\section*{Which changes does a $\Gamma_8$ hole respond to?}

\textbf{Question.} A model acceptor in a doped cubic semiconductor has site symmetry $T_d$ and holds one hole in a $\Gamma_8$ quartet. The quartet couples linearly to one local $e$ pair and one local $t_2$ triple of distortions. I start from the assumed parameters $V_E=1.0$ eV/\AA, $V_T=0.7$ eV/\AA, $K_E=5.0$ eV/\AA$^2$ and $K_T=3.5$ eV/\AA$^2$, and make one change at a time:
\begin{itemize}
\item[(a)] $V_T$ is raised to 0.8 eV/\AA;
\item[(b)] $V_T$ is raised to 1.0 eV/\AA;
\item[(c)] $K_E$ is raised to 10 eV/\AA$^2$;
\item[(d)] a load along a cubic axis adds $-FQ_\theta$ to the energy, with $F=0.1$ eV/\AA.
\end{itemize}
How do the relaxation energy $D$ and the vertical gap $G$ respond? Here $D$ is the depth of the lowest minimum below the undistorted quartet, and $G$ is the distance between the two electronic levels at that minimum, with the distortion held fixed.

\subsection*{The surfaces I need}

My energies are those of the crystal with one hole, and the zero is the undistorted quartet. The $Q$ are lengths, both $V$ are positive, and $J=3/2$ is in units of $\hbar$. I take harmonic elasticity, leave out other electronic levels, and treat the nuclei as fixed. Then
\begin{equation}
H=\tfrac12K_E\rho_e^2+\tfrac12K_T\rho_t^2+V_E(Q_\theta\Gamma_1+Q_\epsilon\Gamma_2)+V_T(Q_\xi\Gamma_3+Q_\eta\Gamma_4+Q_\zeta\Gamma_5),
\end{equation}
with $\rho_e^2=Q_\theta^2+Q_\epsilon^2$ and $\rho_t^2=Q_\xi^2+Q_\eta^2+Q_\zeta^2$. The coupling matrices are
\begin{equation}
\begin{aligned}
\Gamma_1&=J_z^2-\tfrac54, & \Gamma_2&=\frac{J_x^2-J_y^2}{\sqrt3}, & \Gamma_3&=\frac{\{J_y,J_z\}}{\sqrt3},\\
\Gamma_4&=\frac{\{J_z,J_x\}}{\sqrt3}, & \Gamma_5&=\frac{\{J_x,J_y\}}{\sqrt3}, &&
\end{aligned}
\end{equation}
where $\{A,B\}=AB+BA$. In the basis $m=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$ I can write them as products of Pauli matrices:
\begin{equation}
\begin{aligned}
\Gamma_1&=\sigma_z\otimes\sigma_z, & \Gamma_2&=\sigma_x\otimes1, & \Gamma_3&=\sigma_z\otimes\sigma_y,\\
\Gamma_4&=\sigma_z\otimes\sigma_x, & \Gamma_5&=\sigma_y\otimes1. &&
\end{aligned}
\end{equation}
Each squares to 1, and any two different ones anticommute. All cross terms therefore cancel when I square the coupling part of $H$, which leaves $W^2$ times the unit matrix, with
\begin{equation}
W=\sqrt{V_E^2\rho_e^2+V_T^2\rho_t^2}.
\end{equation}
The coupling part has zero trace, so for $W>0$ its eigenvalues are $+W$ and $-W$, twice each:
\begin{equation}
E_\pm=\tfrac12K_E\rho_e^2+\tfrac12K_T\rho_t^2\pm W .
\end{equation}
The double degeneracy is Kramers': the $\Gamma_i$ are even in $J$, hence even under time reversal, and $J$ is half-integer.

With $V_T=0$, the second factor's $\sigma_z$ commutes with $H$. Its two values $s=\pm1$ give blocks $V_E(sQ_\theta\sigma_z+Q_\epsilon\sigma_x)$. Conjugating the $s=-1$ block with $\sigma_x$ turns it into the other one, so $\Gamma_8\otimes e$ is two copies of $E\otimes e$.

To locate the minima I define $E_E=V_E^2/(2K_E)$ and $E_T=V_T^2/(2K_T)$, and complete the square in $W$:
\begin{equation}
E_-=-E_E+\tfrac12K_T\left(1-\frac{E_T}{E_E}\right)\rho_t^2+\frac{(W-2E_E)^2}{4E_E}.
\end{equation}
If $E_E>E_T$, neither added term can be negative. Both vanish on the circle $\rho_t=0$, $\rho_e=V_E/K_E$. Exchanging the roles of $e$ and $t_2$ gives, for $E_T>E_E$, the sphere $\rho_e=0$, $\rho_t=V_T/K_T$. Away from equality,
\begin{equation}
D=\max(E_E,E_T),\qquad G=2W=4D .
\end{equation}
At equality the minima fill the whole surface $W=2E_E$ in the five coordinates, with the same $D$ and $G$.

My starting point has $E_E=100.0$ meV and $E_T=70.0$ meV. The hole sits on the $e$ circle.

\subsection*{Prediction by reasoning}

\textbf{(a)} On the circle there is no $t_2$ distortion for $V_T$ to act on. As long as $E_T$ stays below $E_E$, a stronger $V_T$ changes neither $D$ nor $G$. I expect zero response, not a small one.

\textbf{(b)} Once $E_T$ passes $E_E$, the minimum moves to the $t_2$ sphere. Both $D$ and $G$ rise, but the part of the increase in $E_T$ that closes the initial difference $E_E-E_T$ earns nothing. The gain in $D$ is smaller than the gain in $E_T$ by that difference.

\textbf{(c)} A stiffer $e$ mode makes the circle shallower, so $D$ falls. The sphere does not involve $K_E$ and acts as a floor: $D$ cannot drop below the starting $E_T$.

\textbf{(d)} The circle offers a ready-made distortion of length $V_E/K_E$, which can turn towards the load at no cost. I expect $D$ to rise by $FV_E/K_E$ to first order in $F$. The load also stretches the distortion, so $G$ rises.

\subsection*{Calculation}

\textbf{(a) and (b).} Setting $E_T=E_E$ gives the threshold
\begin{equation}
V_T^*=V_E\sqrt{K_T/K_E}=0.837\ \text{eV/\AA}.
\end{equation}
Change (a) stops below it: $E_T$ becomes 91.4 meV, still less than $E_E$, and the response is zero. Change (b) crosses it, and
\begin{equation}
\Delta D=\frac{V_T^2-V_T^{*2}}{2K_T}=42.9\ \text{meV},
\end{equation}
where $V_T$ is the raised value. The increase in $E_T$ itself is 72.9 meV.

The plot below shows $D$ against $V_T$, with $V_E=1.0$ eV/\AA, $K_E=5.0$ eV/\AA$^2$ and $K_T=3.5$ eV/\AA$^2$ held fixed. It is flat up to $V_T^*$ and rises from there; change (a) ends on the flat part, change (b) on the rising one.

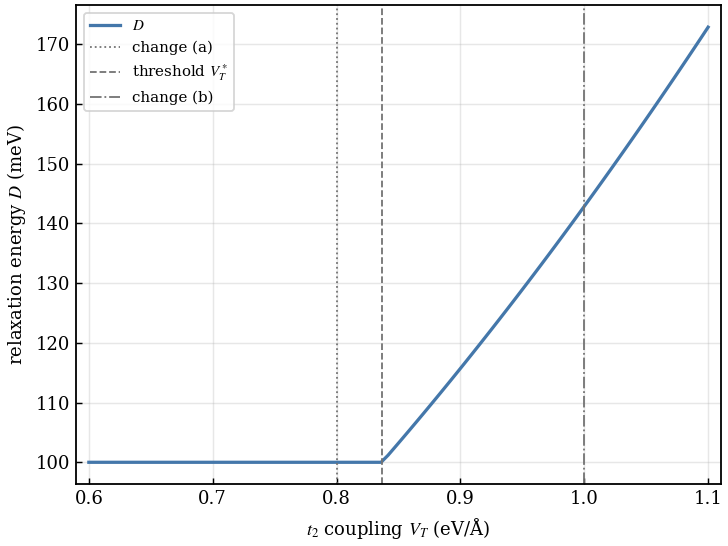

\textbf{(c).} The circle and the sphere are equally deep at $K_E^*=K_TV_E^2/V_T^2=7.14$ eV/\AA$^2$. The new stiffness lies above this, and the circle's depth is down to 50.0 meV. The minimum is now the sphere, so $\Delta D=E_T-E_E=-30.0$ meV. Following the circle alone would have given -50.0 meV.

\textbf{(d).} The load is one more linear term. I set $\rho_1=(V_E+F)/K_E$ and $w=V_E\rho_1$, and complete squares again:
\begin{equation}
\begin{aligned}
E_--FQ_\theta={}&-\frac{(V_E+F)^2}{2K_E}+\frac{K_EF}{2(V_E+F)}\left[(Q_\theta-\rho_1)^2+Q_\epsilon^2\right]\\
&+\frac12\left(K_T-\frac{V_T^2}{w}\right)\rho_t^2+\frac{(W-w)^2}{2w}.
\end{aligned}
\end{equation}
For $F>0$ I have $w>2E_E>2E_T=V_T^2/K_T$, so the $\rho_t^2$ coefficient is positive. The circle shrinks to the single minimum $Q_\theta=\rho_1$, with all other coordinates zero. Hence
\begin{equation}
\Delta D=\frac{FV_E}{K_E}+\frac{F^2}{2K_E},\qquad \Delta G=\frac{2V_EF}{K_E}.
\end{equation}
The first-order part of $\Delta D$ is 20.0 meV and the quadratic part 1.0 meV. The rule $G=4D$ no longer holds: now $G/D=4V_E/(V_E+F)$.

\begin{center}
\begin{tabular}{llrrrr}
Change & Minima & $D$ & $\Delta D$ & $G$ & $\Delta G$\\
\hline
none & $e$ circle & 100.0 & & 400.0 & \\
(a) & $e$ circle & 100.0 & 0 & 400.0 & 0\\
(b) & $t_2$ sphere & 142.9 & 42.9 & 571.4 & 171.4\\
(c) & $t_2$ sphere & 70.0 & -30.0 & 280.0 & -120.0\\
(d) & one point & 121.0 & 21.0 & 440.0 & 40.0\\
\end{tabular}
\end{center}
All energies in the table are in meV and belong to the model with its assumed parameters.

\textbf{Answer.} Strengthening the losing coupling does nothing up to $V_T^*$ and deepens the minimum beyond it. Stiffening the winning mode costs energy until the other mode takes over. A load along a cubic axis raises both $D$ and $G$, and it selects one point of the circle.